## Worked problem: a wedged crack in silicon

**Problem.** A large body of untextured polycrystalline silicon contains a through crack on $|x|<a$, $y=0$, with $a=$ 500 nm. Opposite wedge forces $P=$ 500 N/m (per unit thickness) push the two faces apart at $x=0$. A remote uniaxial tension $\sigma_{yy}=\sigma=$ 100 MPa also acts. Model the body as infinite, linear elastic and isotropic, in plane strain, with Voigt-averaged stiffness. The compiled crystal constants (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. Find

1. the stress intensity factor $K_I$ and the T-stress;
2. the total opening at $x=a/2$;
3. the leading singular part of $\sigma_{yy}$ at distance $r=$ 5 nm from the right tip, at $\theta=\pi/3$ from the $+x$ axis.

**Solution.** Tension is positive. For analytic $Z(z)$, $z=x+iy$, and a real constant $A$, take

$$\sigma_{xx}=\mathrm{Re}Z-y\,\mathrm{Im}Z'-A,\quad \sigma_{yy}=\mathrm{Re}Z+y\,\mathrm{Im}Z',\quad \sigma_{xy}=-y\,\mathrm{Re}Z'.$$

The Cauchy–Riemann relations give equilibrium, and $\sigma_{xx}+\sigma_{yy}$ is harmonic, so compatibility holds. Choose

$$Z=\frac{\sigma z}{\sqrt{z^2-a^2}}+\frac{Pa}{\pi z\sqrt{z^2-a^2}},$$

with the root tending to $z$ at infinity. On the faces $Z$ is imaginary, so they are traction-free except at $x=0$. The second term gives a ligament force $2\int_a^\infty Pa\,dx/(\pi x\sqrt{x^2-a^2})=P$, which balances the wedge force on the upper half. At infinity $Z\to\sigma$, and $\sigma_{xx}\to0$ requires $A=\sigma$.

**1. Tip parameters.** Put $z=a+\zeta$, $\zeta=re^{i\theta}$. For $r\ll a$, $Z\to K_I/\sqrt{2\pi\zeta}$ with

$$K_I=\sigma\sqrt{\pi a}+\frac{P}{\sqrt{\pi a}}.$$

The terms are 0.125 and 0.399 MPa m$^{1/2}$, so $K_I=$ 0.524 MPa m$^{1/2}$. The next term of $Z$ is of order $\zeta^{1/2}$, so the constant part of $\sigma_{xx}$ at the tip is $T=-A=-\sigma=$ −100 MPa. The wedge forces contribute nothing to $T$.

The plot below shows $K_I$ and its two terms against the half-length $a$, with $P=$ 500 N/m and $\sigma=$ 100 MPa held fixed. The wedge term falls with $a$ and the tension term rises, and $K_I$ has its minimum where they are equal, at $a=P/(\pi\sigma)=$ 1592 nm. The crack of this problem is shorter than that, so the wedge forces supply most of its $K_I$.

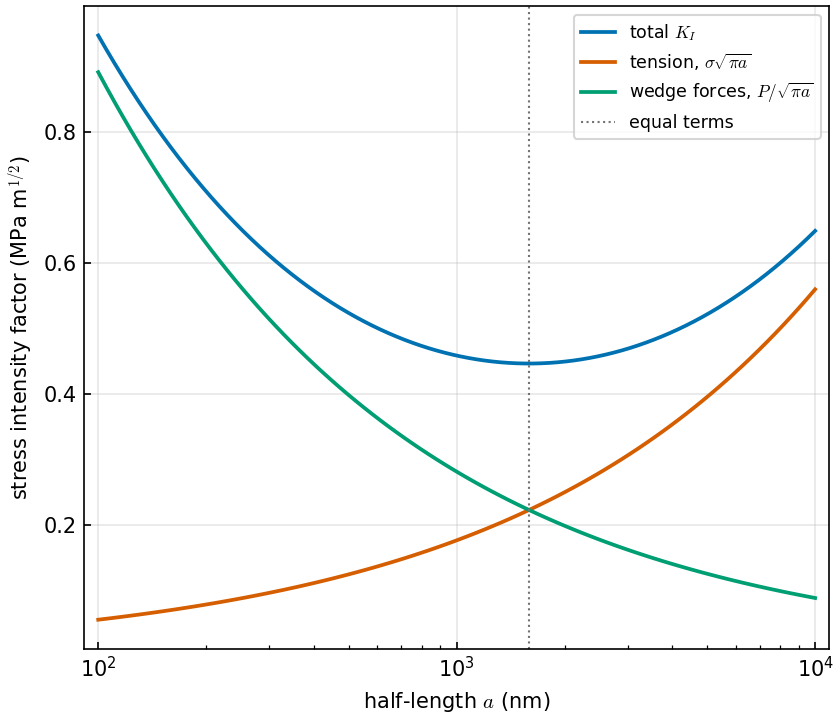

**2. Opening.** Let $\hat Z'=Z$ with $\hat Z(a)=0$. With shear modulus $G$ and Poisson ratio $\nu$, integrating $2G\varepsilon_{yy}=\sigma_{yy}-\nu(\sigma_{xx}+\sigma_{yy})$ gives

$$2Gu_y=2(1-\nu)\,\mathrm{Im}\hat Z-y\,\mathrm{Re}Z+\nu Ay.$$

With $E'=E/(1-\nu^2)=2G/(1-\nu)$, the opening $\delta=2u_y(x,0^+)$ is

$$\delta=\frac{4}{E'}\left[\sigma\sqrt{a^2-x^2}+\frac P\pi\,\mathrm{arcosh}\frac{a}{|x|}\right].$$

Orientation averaging preserves the contractions $C_{iijj}=9B$ and $C_{ijij}=3B+10G$, where $B$ is the bulk modulus. Hence

- $B=(C_{11}+2C_{12})/3=$ 97.8 GPa;
- $G=(C_{11}-C_{12}+3C_{44})/5=$ 68.0 GPa;
- $\nu=(3B-2G)/(6B+2G)=$ 0.218;
- $E'=$ 174 GPa.

At $x=a/2$ the bracket is 253 N/m, and $\delta=$ 5.82 nm.

**3. Near-tip stress.** Insert $Z=K_I/\sqrt{2\pi\zeta}$ and $y=2r\sin(\theta/2)\cos(\theta/2)$:

$$\sigma_{yy}=\frac{K_I}{\sqrt{2\pi r}}\cos\frac\theta2\left[1+\sin\frac\theta2\sin\frac{3\theta}2\right].$$

Here $K_I/\sqrt{2\pi r}=$ 2.96 GPa and the angular factor is 1.30, so $\sigma_{yy}=$ 3.84 GPa.